\section*{Rehybridisation of a curved honeycomb: from bond angles to a size-free sum}

Consider a one-atom-thick carbon honeycomb wrapped around a cylinder. A closed carbon cage bends the same bonding pattern in two directions. In both, each atom has three $\sigma$ bonds and one $\pi$ hybrid, and curvature mixes $s$ character into the $\pi$ hybrid. This guide derives that mixing twice. At each ``Predict'', cover the text below and write down your answer first.

\subsection*{Conventions and result}

Each atom carries one $s$ and three $p$ orbitals, real and orthonormal. Its hybrids are orthonormal too, and the three $\sigma$ hybrids point along the unit bond vectors $\mathbf u_1,\mathbf u_2,\mathbf u_3$. The $\pi$-orbital axis vector of the scheme called POAV1 is the unit vector $\mathbf w$ that makes equal angles with the three bonds. It points to the convex side:
\begin{equation}
\mathbf w\cdot\mathbf u_j=-\sin t ,\qquad j=1,2,3. \label{axis}
\end{equation}
The pyramidalisation angle $t$ is in radians unless degrees are named, and $t=0$ is the flat sheet. In a hybrid $sp^n$ the $p$ weight is $n$ times the $s$ weight. In a hybrid $s^mp$ the $s$ weight is $m$ times the $p$ weight. A site is called threefold if its bonds are spaced by $2\pi/3$ around $\mathbf w$.

For a threefold site with $0\le\sin t<1/\sqrt3$ the claim is
\begin{equation}
m=\frac{2\sin^2t}{1-3\sin^2t},\qquad n=3m+2. \label{hyb}
\end{equation}
For bond length $d$ and radius $R$ the geometry gives
\begin{equation}
\sin t=\frac{d}{2R}\ \text{(sphere)},\qquad t\simeq\frac{d}{4R}\ \text{(cylinder)}, \label{geo}
\end{equation}
where $\simeq$ means leading order in $d/R$. For large spherical cages,
\begin{equation}
\sum_i t_i^2\longrightarrow\frac{4\pi}{3\sqrt3}. \label{sum}
\end{equation}

The last statement concerns a sequence of cages with three bonds per atom, inscribed in spheres, for which the largest $t_i$ and the largest ratio of bond length to $R$ tend to zero. The cages are locally honeycomb: at site $i$ the three bond lengths approach a common value $d_i$, in ratio, and the azimuths of the bonds approach a spacing of $2\pi/3$. Exceptional sites, such as those of pentagons, are allowed if their shares of $\sum t_i^2$ and of $\sum d_i^2$ tend to zero.

\section*{Route A: orthogonality, coordinates and area}

\subsection*{A1. The hybrids of a threefold site}

Write a $\sigma$ hybrid as $(s+\sqrt{\lambda_j}\,p_{\mathbf u_j})/\sqrt{1+\lambda_j}$, where $p_{\mathbf u}$ is the $p$ orbital along $\mathbf u$. The overlap of two $p$ orbitals on one atom is the cosine of the angle between them, so orthogonality demands
\begin{equation}
1+\sqrt{\lambda_j\lambda_k}\;\mathbf u_j\cdot\mathbf u_k=0 . \label{orth}
\end{equation}

\textbf{Predict.} What is $\mathbf u_j\cdot\mathbf u_k$ in terms of $t$?

Each bond has a component $-\sin t$ along $\mathbf w$ and a component $\cos t$ across it. The components across $\mathbf w$ are $2\pi/3$ apart, hence
\begin{equation}
\mathbf u_j\cdot\mathbf u_k=\sin^2t-\tfrac12\cos^2t=\tfrac12(3\sin^2t-1).
\end{equation}
All three products $\lambda_j\lambda_k$ are therefore equal, so the three $\lambda_j$ share one value $n$:
\begin{equation}
n=\frac{2}{1-3\sin^2t}. \label{n}
\end{equation}

Now count $s$ character. The $s$ orbital is normalised, so its weights in the four hybrids add to one. The $\pi$ hybrid receives what the $\sigma$ hybrids leave:
\begin{equation}
c^2=1-\frac{3}{1+n}=\frac{n-2}{n+1},\qquad m=\frac{c^2}{1-c^2}=\frac{n-2}{3}. \label{budget}
\end{equation}
The second relation is $n=3m+2$. Inserting \eqref{n} gives $m=2\sin^2t/(1-3\sin^2t)$, which completes \eqref{hyb}. By the threefold symmetry the $p$ part of the $\pi$ hybrid lies along $\mathbf w$.

\subsection*{A2. The sphere}

Put an atom at $\mathbf r$ with $|\mathbf r|=R$. A neighbour at $\mathbf r+d\,\mathbf u_j$ lies on the same sphere, so
\begin{equation}
|\mathbf r+d\,\mathbf u_j|^2=R^2\quad\Rightarrow\quad \frac{\mathbf r}{R}\cdot\mathbf u_j=-\frac{d}{2R}.
\end{equation}
The right side is the same for all three bonds. The radial direction is thus the axis $\mathbf w$, and $\sin t=d/(2R)$. The azimuths of the bonds did not enter. If the site is also threefold, \eqref{hyb} becomes
\begin{equation}
m=\frac{2d^2}{4R^2-3d^2}. \label{msphere}
\end{equation}

\subsection*{A3. The cylinder}

\textbf{Predict.} A cylinder is curved in one direction. Does $t$ depend on how the honeycomb is turned relative to the cylinder axis?

Roll the flat sheet without stretching it. Let $x$ run around the cylinder, $y$ along it and $z$ outward from the atom. Before rolling, the bonds have azimuths $\varphi_j=\chi+2\pi j/3$ from the $x$ direction. After rolling, a neighbour at arc distance $d\cos\varphi_j$ around the cylinder has dropped by $R[1-\cos(d\cos\varphi_j/R)]$. To leading order its bond slopes inward by
\begin{equation}
\varepsilon_j=\frac{d}{2R}\cos^2\varphi_j=k(1+\cos2\varphi_j),\qquad k=\frac{d}{4R}. \label{slope}
\end{equation}
The three slopes differ in general, so the equal-angle axis must tilt away from the normal. Try $\mathbf w\simeq(k\cos3\chi,\;k\sin3\chi,\;1)$. Because $3\varphi_j$ and $3\chi$ differ by a multiple of $2\pi$,
\begin{equation}
\mathbf w\cdot\mathbf u_j\simeq k\cos(3\chi-\varphi_j)-\varepsilon_j
=k\cos2\varphi_j-k(1+\cos2\varphi_j)=-k .
\end{equation}
The angles are equal, and $t\simeq d/(4R)$ for every $\chi$ at this order.

This site need not be threefold, so the $s$ content needs its own argument. The bond angles differ from $2\pi/3$ by terms of order $k^2$, and \eqref{orth} then gives $\lambda_j=2+O(k^2)$. Let the $\pi$ hybrid be $c\,s$ plus a $p$ part with vector $\mathbf q$. The $s$ count makes $c^2$ of order $k^2$, so $|\mathbf q|\simeq1$. Orthogonality to the $\sigma$ hybrids reads
\begin{equation}
c+\sqrt{\lambda_j}\,\mathbf q\cdot\mathbf u_j=0\quad\Rightarrow\quad \mathbf q\cdot\mathbf u_j\simeq-\frac{c}{\sqrt2}.
\end{equation}
To leading order $\mathbf q$ makes equal angles with the bonds, so it is $\mathbf w$. Therefore $c^2\simeq2t^2$ and $m\simeq2t^2$, the small-angle form of \eqref{hyb}. The $s$ count makes the mean $s$ weight of the $\sigma$ hybrids $1/(3+3m)$, the weight in $sp^{3m+2}$.

\subsection*{A4. The cage sum by area}

A flat hexagon of side $d$ has area $3\sqrt3\,d^2/2$. Each of its six atoms is shared by three hexagons, so there are two atoms per hexagon and the area per atom is $3\sqrt3\,d^2/4$. Let these areas, summed over the cage, approach the area of the sphere in ratio:
\begin{equation}
\frac{3\sqrt3}{4}\sum_i d_i^2\;\Big/\;4\pi R^2\longrightarrow1. \label{area}
\end{equation}

\textbf{Predict.} At fixed bond lengths, each $t_i^2$ falls as $1/R^2$ to leading order. What happens to the sum?

At a locally honeycomb site the three inward slopes approach $d_i/(2R)$, so $t_i^2$ approaches $d_i^2/(4R^2)$ in ratio. Exceptional sites drop out by their vanishing shares. Hence
\begin{equation}
\sum_it_i^2\longrightarrow\frac{1}{4R^2}\cdot\frac{4}{3\sqrt3}\cdot4\pi R^2=\frac{4\pi}{3\sqrt3}.
\end{equation}
The number of atoms grows as fast as the mean contribution per atom shrinks.

\section*{Route B: rotation, curvature and angular deficit}

\subsection*{B1. Rotate the flat hybrids}

Start from the flat atom, with in-plane unit vectors $\mathbf e_j$ spaced by $2\pi/3$. Its hybrids are $\sigma_j=s/\sqrt3+\sqrt{2/3}\,p_{\mathbf e_j}$ and $\pi=p_{\mathbf w}$. Rotate the pair $(s,p_{\mathbf w})$ by an angle $\omega$ in orbital space:
\begin{align}
\sigma_j'&=\frac{\cos\omega}{\sqrt3}\,s+\sqrt{\tfrac23}\,p_{\mathbf e_j}-\frac{\sin\omega}{\sqrt3}\,p_{\mathbf w},\\
\pi'&=\sin\omega\,s+\cos\omega\,p_{\mathbf w}.
\end{align}
A rotation preserves orthonormality, so no overlap condition has to be solved.

\textbf{Predict.} In which direction does $\sigma_j'$ point?

Its $p$ part has length $\sqrt{2/3}$ across $\mathbf w$ and $\sin\omega/\sqrt3$ against it. The ratio is
\begin{equation}
\tan t=\frac{\sin\omega}{\sqrt2}. \label{omega}
\end{equation}
The exponent of the $\pi'$ hybrid follows from its two weights:
\begin{equation}
m=\tan^2\omega=\frac{2\tan^2t}{1-2\tan^2t}=\frac{2\sin^2t}{1-3\sin^2t}.
\end{equation}
Each $\sigma_j'$ has $s$ weight $\cos^2\omega/3=1/(3+3m)$. Its ratio of $p$ to $s$ weight is $n=(3+3m)-1=3m+2$.

No threefold site is missed. As $\omega$ runs from $0$ up to $\pi/2$, \eqref{omega} carries $\sin t$ from $0$ up to $1/\sqrt3$. For given bond directions the $\sigma$ hybrids are fixed up to sign, and so is their orthogonal partner.

\subsection*{B2. Curvature in any direction}

For the sphere, draw the diameter through the atom. By Thales' theorem a neighbour on the sphere sees this diameter under a right angle. The bond is a leg of length $d$ and the diameter is the hypotenuse $2R$. The bond thus makes an angle with the inward radius whose cosine is $d/(2R)$. This holds for all three bonds, so the radius is the axis and $\sin t=d/(2R)$.

For a general smooth surface, let $\kappa_1$ and $\kappa_2$ be its principal curvatures, positive when it bends inward. Euler's theorem gives the curvature $\kappa_1\cos^2\varphi+\kappa_2\sin^2\varphi$ along azimuth $\varphi$. A short chord of length $d$ slopes inward by half the product of $d$ and this curvature.

\textbf{Predict.} What remains after averaging over three bonds spaced by $2\pi/3$?

Both $\cos^2\varphi$ and $\sin^2\varphi$ average to $1/2$. A small tilt of the axis adds a term linear in $\mathbf e_j$, and these terms cancel because $\sum_j\mathbf e_j=0$. The common angle is therefore the mean slope,
\begin{equation}
t\simeq\frac13\sum_j\varepsilon_j=\frac d4(\kappa_1+\kappa_2). \label{mean}
\end{equation}
A cylinder has $\kappa_1=1/R$ and $\kappa_2=0$, so $t\simeq d/(4R)$.

The hybrids follow from three small rotations, each mixing $\pi$ with one $\sigma_j$ by an angle $\omega_j$:
\begin{equation}
\sigma_j'\simeq\sigma_j-\omega_j\pi,\qquad \pi'\simeq\pi+\sum_j\omega_j\sigma_j .
\end{equation}
The slope of $\sigma_j'$ is $\varepsilon_j=\sqrt{3/2}\,\omega_j$. The $s$ amplitude of $\pi'$ is $\sum_j\omega_j/\sqrt3=\sqrt2\,t$. Again $m\simeq2t^2$, now for any smooth bending, and normalisation of $s$ again gives the mean $\sigma$ weight $1/(3+3m)$.

\subsection*{B3. The cage sum by angular deficit}

Let the rings be flat faces of a convex polyhedron. At each atom, subtract the three ring angles from $2\pi$. Descartes' theorem says that these deficits add to $4\pi$ over the whole polyhedron.

\textbf{Predict.} Is the deficit of one atom linear or quadratic in $t$?

Let two bonds have azimuths around $\mathbf w$ that differ by $\Delta$. The angle $\theta$ between them obeys
\begin{equation}
\cos\theta=\sin^2t+\cos^2t\cos\Delta\quad\Rightarrow\quad
\theta=\Delta-t^2\tan\frac{\Delta}{2}+O(t^4).
\end{equation}
The three $\Delta$ add to $2\pi$, so the deficit of an atom is
\begin{equation}
\delta=t^2\sum_{\rm pairs}\tan\frac{\Delta}{2}+O(t^4). \label{deficit}
\end{equation}
It is quadratic. At a locally honeycomb site $\Delta\to2\pi/3$, and $\delta/t^2\to3\sqrt3$. At exceptional sites let $\Delta$ stay below a fixed bound smaller than $\pi$. Their tangents then stay bounded, and their share of the total deficit vanishes with their share of $\sum t_i^2$. Descartes' theorem becomes
\begin{equation}
3\sqrt3\,\sum_it_i^2\longrightarrow4\pi,
\end{equation}
which is \eqref{sum}. No radius and no area entered this count.

\section*{Numbers to test yourself}

\subsection*{The C$_{20}$ dodecahedron}

Take C$_{20}$ as a regular dodecahedron, an assumed geometry. With the golden ratio $g=(1+\sqrt5)/2$ its radius is $R=\sqrt3\,g\,d/2$. Every site is threefold, and $g^2=g+1$ gives
\begin{equation}
\sin t=\frac{1}{\sqrt3\,g},\qquad m=\frac{2}{3g},\qquad n=2g .
\end{equation}
The angle is 20.9 degrees. The $\pi$ hybrid is $s^mp$ with $m$ = 0.412, and the $\sigma$ hybrids are $sp^n$ with $n$ = 3.24. The $s$ weight of the $\pi$ hybrid is 29.2 percent.

How well does the small-angle form $m\simeq2t^2$ hold for a cage as strongly curved as C$_{20}$? The plot compares it with the full expression \eqref{hyb} for a threefold site, against $t$ in degrees, and marks the angle of C$_{20}$. The curves merge towards the flat sheet, but the small-angle form falls increasingly short as $t$ grows: at C$_{20}$ it gives 0.266 in place of 0.412.

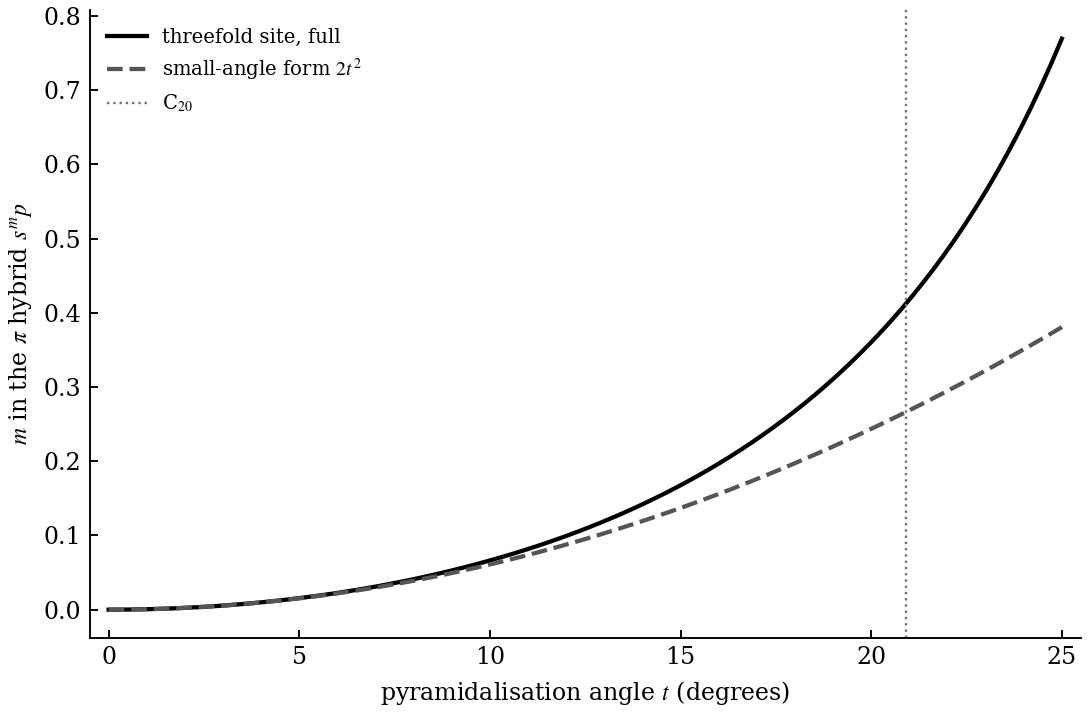

Route B offers a check. Pentagon angles are $3\pi/5$, so each atom has a deficit $\pi/5$, and 20 atoms give $4\pi$.

\textbf{Predict.} Does $\sum t_i^2$ for this cage lie above or below the limit?

The sum is 2.66, above the limit 2.42. For a regular truncated icosahedron with 60 atoms, $\sin t=1/\sqrt{1+9g^2}$ and the sum is 2.48. It lies between the other two values.

\subsection*{A wrapped sheet}

Consider a model honeycomb cylinder with an assumed bond length of 0.14 nm, an assumed radius of 2 nm and an assumed azimuth $\chi$ = 0.3. The leading-order angle $d/(4R)$ is 1.00 degrees, and $2t^2$ puts the $s$ weight of the $\pi$ hybrid at 0.0612 percent. Solving \eqref{orth} with the bond angles of the rolled sheet gives 0.0612 percent.

At equal $d$ and $R$, a sphere has twice the leading-order angle of a cylinder and hence four times the $s$ weight.

\section*{What each route assumes}

\textbf{Both routes} assume one $s$ and three $p$ orbitals per atom, orthonormal hybrids, and $\sigma$ hybrids that point along the bonds. The closed form \eqref{hyb} assumes a threefold site with $\sin t<1/\sqrt3$. The cylinder results assume small $d/R$ and bonds that are equally long and $2\pi/3$ apart in the flat sheet. The cage limit assumes the locally honeycomb sequence defined at the start.

\textbf{Route A} obtains the hybrids from pairwise orthogonality and the normalisation of $s$. Its cylinder is a sheet rolled without stretching. Its cage sum assumes \eqref{area}: the honeycomb areas of the sites add up to the area of the sphere in the limit.

\textbf{Route B} obtains the hybrids by rotating the flat set. Its treatment of bending assumes a smooth surface with principal curvatures. Its cage sum assumes flat rings on a convex polyhedron and bounded azimuth gaps at exceptional sites, in place of the area condition.